High-dose nitrogen profile in silicon with local swelling

Student: I implant 150 keV nitrogen into silicon at high dose. For a range density f(x) I would write the profile as n = Φf(x). What changes when every ion takes up room?

Lecturer: The depth scale stretches while you implant. First the conventions. Depth x is measured inward from the present surface, which moves. Φ is the number of implanted ions per unit area, and n(x,Φ) is their number per unit of present volume. F(x) is the fraction of arriving ions that stop between the surface and depth x, so F(0) = 0, F(∞) = 1 and f = dF/dx. For x > 0 we take F(x) > 0.

The model has these premises:
– Each ion adds a fixed volume w where it stops.
– The layer expands along its normal alone.
– There is no sputtering, and all ions are retained.
– Stopped ions do not move relative to the host.
– F, measured from the moving surface, does not change with dose.
– At Φ = 0 there is no implanted nitrogen.

The claim is

n(x,Φ) = (1/w) [1 − F(x₀)/F(x)],   (1)

where x₀ is the initial depth of the host material now at x, fixed by

∫ from x₀ to x of dx′/F(x′) = wΦ.   (2)

Student: Why should host material get deeper? Doesn't swelling push the surface outward?

Lecturer: Both statements describe the same motion. Volume added between the surface and a host plane increases their separation. Since depth is counted from the surface, the plane's depth grows.

FIRST DERIVATION: A LOCAL BALANCE

Lecturer: Let V(x) be the depth gained by host material at x per unit of dose. During dΦ, a layer of thickness dx receives f dx dΦ ions per unit area and thickens by w f dx dΦ. Hence

dV/dx = w f(x).

At the surface V(0) = 0, because the origin moves with the surface and no material is removed. Integration gives V = wF(x).

Now count ions at fixed x. They arrive with density f per unit dose and are carried inward with flux Vn:

∂n/∂Φ + ∂(wFn)/∂x = f.   (3)

Student: That has a source and a variable velocity. Do you have to guess the solution?

Lecturer: No. Use the host's volume fraction, u = 1 − wn. Multiply (3) by w and subtract it from the identity ∂(wF)/∂x = wf. The sources cancel:

∂u/∂Φ + ∂(wFu)/∂x = 0.

This is conservation of host volume. Set G = Fu and multiply by F, which does not depend on Φ:

∂G/∂Φ + wF ∂G/∂x = 0.

Next define τ(x) = ∫ from a to x of dx′/F(x′), with a fixed depth a > 0. Since dτ/dx = 1/F, we have F ∂/∂x = ∂/∂τ, and therefore

∂G/∂Φ + w ∂G/∂τ = 0.

So G depends on τ and Φ through the combination τ − wΦ.

Student: And the initial condition picks the function?

Lecturer: Yes. At Φ = 0, n = 0 and u = 1, so G = F. Let x₀ be the depth with τ(x₀) = τ(x) − wΦ, which is (2). Then G(x,Φ) = G(x₀,0) = F(x₀). Dividing by F(x) gives

u = F(x₀)/F(x),

and n = (1 − u)/w is (1).

Student: How do you know that such an x₀ exists for a large dose?

Lecturer: Take f continuous down to the surface. Then f is bounded there by some M, so F(x) ≤ Mx near x = 0. The integral of 1/F diverges at x = 0, and τ runs down to −∞. It is also continuous and strictly increasing. Each x > 0 therefore has one x₀ > 0 at every finite dose.

SECOND DERIVATION: COUNTING ABOVE A MARKER

Student: I distrust the flux term. Can you do it without (3)?

Lecturer: Put an imagined marker plane in the host at initial depth x₀, and let X(φ) be its depth after dose φ. An ion arriving at that moment stops above the marker with probability F(X(φ)). Stopped ions do not move relative to the host, so none crosses the marker later. After dose Φ the number above it per unit area is

N = ∫ from 0 to Φ of F(X(φ)) dφ.

The volume above the marker, per unit area, is its depth. It consists of the original host volume x₀ and the added volume wN:

X(Φ) = x₀ + w ∫ from 0 to Φ of F(X(φ)) dφ.   (4)

Differentiate with respect to Φ:

dX/dΦ = wF(X).

Separate the variables and integrate from X = x₀ at zero dose to X = x at dose Φ. The result is (2), obtained here from a count.

Student: That gives me the marker's position. Where is the concentration?

Lecturer: In the same volume count. Hold Φ fixed and let the marker vary. The number of ions between the surface and x is

N(x,Φ) = (x − x₀)/w.

Concentration is the derivative of this number with respect to present depth:

n = ∂N/∂x = (1/w) (1 − ∂x₀/∂x).

Differentiate (2) with respect to x at fixed Φ. Both limits contribute:

1/F(x) − [1/F(x₀)] ∂x₀/∂x = 0.

Thus ∂x₀/∂x = F(x₀)/F(x), and (1) follows.

Student: So the ratio F(x₀)/F(x) is a stretch factor?

Lecturer: It is the original thickness of a thin host layer divided by its present thickness. It is also the host's volume fraction u, because the host in that layer keeps its own volume.

TWO CHECKS

Student: At the surface, x and x₀ both go to zero and your ratio becomes 0/0.

Lecturer: Take its logarithm:

ln[F(x)/F(x₀)] = ∫ from x₀ to x of [f(x′)/F(x′)] dx′.

As x → 0, continuity lets us replace f(x′) by f(0). By (2), the integral tends to wΦf(0). Hence

n(0,Φ) = (1/w) [1 − exp(−wΦf(0))].

Student: I want a case in which I can see the whole profile.

Lecturer: Choose F = 1 − exp(−x/L), with L > 0. An antiderivative of 1/F is L ln[exp(x/L) − 1]. With q = exp(−wΦ/L), (2) becomes

exp(x₀/L) − 1 = q [exp(x/L) − 1],

and (1) becomes

n = (1/w) (1 − q)/[1 − q + q exp(x/L)].

Its antiderivative in x is (1/w){x − L ln[1 − q + q exp(x/L)]}. This vanishes at x = 0 and tends to −(L/w) ln q = Φ as x → ∞. The profile contains every implanted ion.

NITROGEN IN A SILICON MODEL

Student: That density is largest at the surface. My nitrogen should peak at depth.

Lecturer: Then use a buried model distribution. The ion energy enters (1) and (2) through F. For the 150 keV implant, assume a peak depth R = 380 nm, a width parameter s = 50 nm and an added volume w = 0.004 nm³ per nitrogen ion. With A = exp(R/s), let

F(x) = [exp(x/s) − 1]/[exp(x/s) + A].

Its derivative is

f(x) = [(1 + A)/s] exp(x/s)/[exp(x/s) + A]²,

which peaks where exp(x/s) = A, at x = R. An antiderivative of 1/F is

H(x) = s(1 + A) ln[exp(x/s) − 1] − Ax.

For each chosen x, solve H(x) − H(x₀) = wΦ for x₀ and insert it in (1). At Φ = 10¹⁸ cm⁻² the model gives:

x (nm) | x₀ (nm) | n (cm⁻³) | Φf(x) (cm⁻³)
280 | 275.4 | 1.95 × 10²² | 2.10 × 10²²
380 | 361.9 | 4.49 × 10²² | 5.00 × 10²²
480 | 446.5 | 2.56 × 10²² | 2.10 × 10²²

By (4), a marker deep enough that F = 1 to any required accuracy gains a depth wΦ. Relative to the deep host, the surface therefore rises by 40 nm.

Student: Your last row has more nitrogen than Φf. How can swelling raise a concentration?

Lecturer: It dilutes, and it also carries nitrogen inward. Differentiate (3) once more with respect to Φ. At zero dose ∂n/∂Φ = f, so

∂²n/∂Φ² = −w d(Ff)/dx at Φ = 0.

For smooth f, the expansion in dose starts as

n = Φf − (wΦ²/2) d(Ff)/dx + terms of order Φ³.

Where Ff rises with depth, the second term lowers n. Where Ff falls, it raises n. In this model Ff rises at the first two depths of the table and falls at the third. The signs agree with the differences between the last two columns.

How does swelling reshape the whole nitrogen profile? The plot compares n from (1) and (2) with Φf at Φ = 10¹⁸ cm⁻², for R = 380 nm, s = 50 nm and w = 0.004 nm³. With swelling the peak is lower and lies deeper, and the curves cross beyond it, so that the deep side holds more nitrogen than Φf.

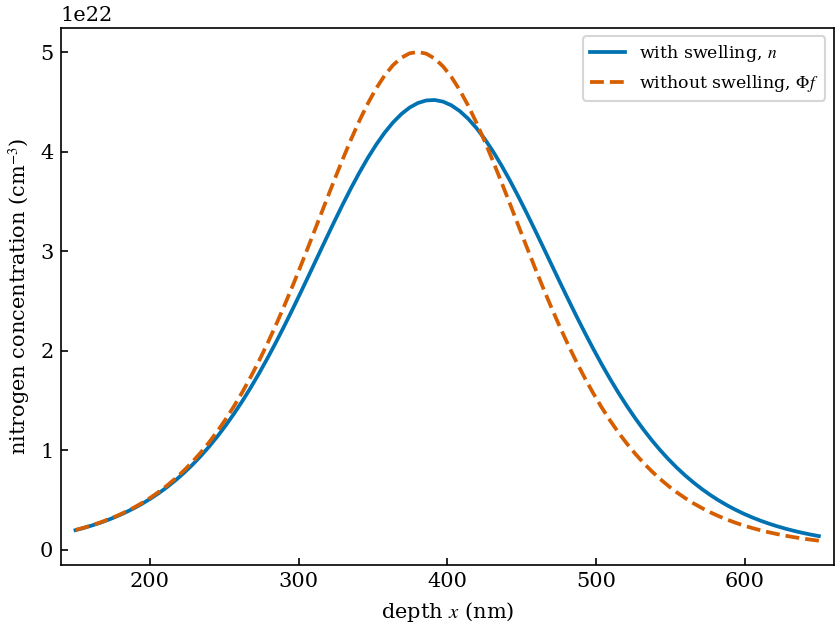

WHAT EACH ROUTE ASSUMES

Student: Are these two proofs, or one proof in two notations?

Lecturer: They share the physical premises listed at the start, so neither can test those premises. Their mathematical steps differ.

The local balance assumes a continuous range density f and a concentration differentiable in x and Φ. It turns conservation at a fixed depth into a transport equation, and the initial condition n = 0 selects the solution.

The marker count needs no range density and no differential equation for n. It assumes that F is continuous, that it is positive for x > 0, and that the integral of 1/F diverges at the surface. Then every present depth x > 0 has an initial depth x₀ > 0. The map between them is differentiable by (2), and this supplies the concentration. The condition n = 0 at the start enters as the statement that the initial volume above the marker is host volume alone.

Student: And if w changed with concentration?

Lecturer: Then V = wF would fail in the first route, and the added volume would no longer be wN in the second. Both derivations use a constant w at that step, and (1) and (2) hold under that premise.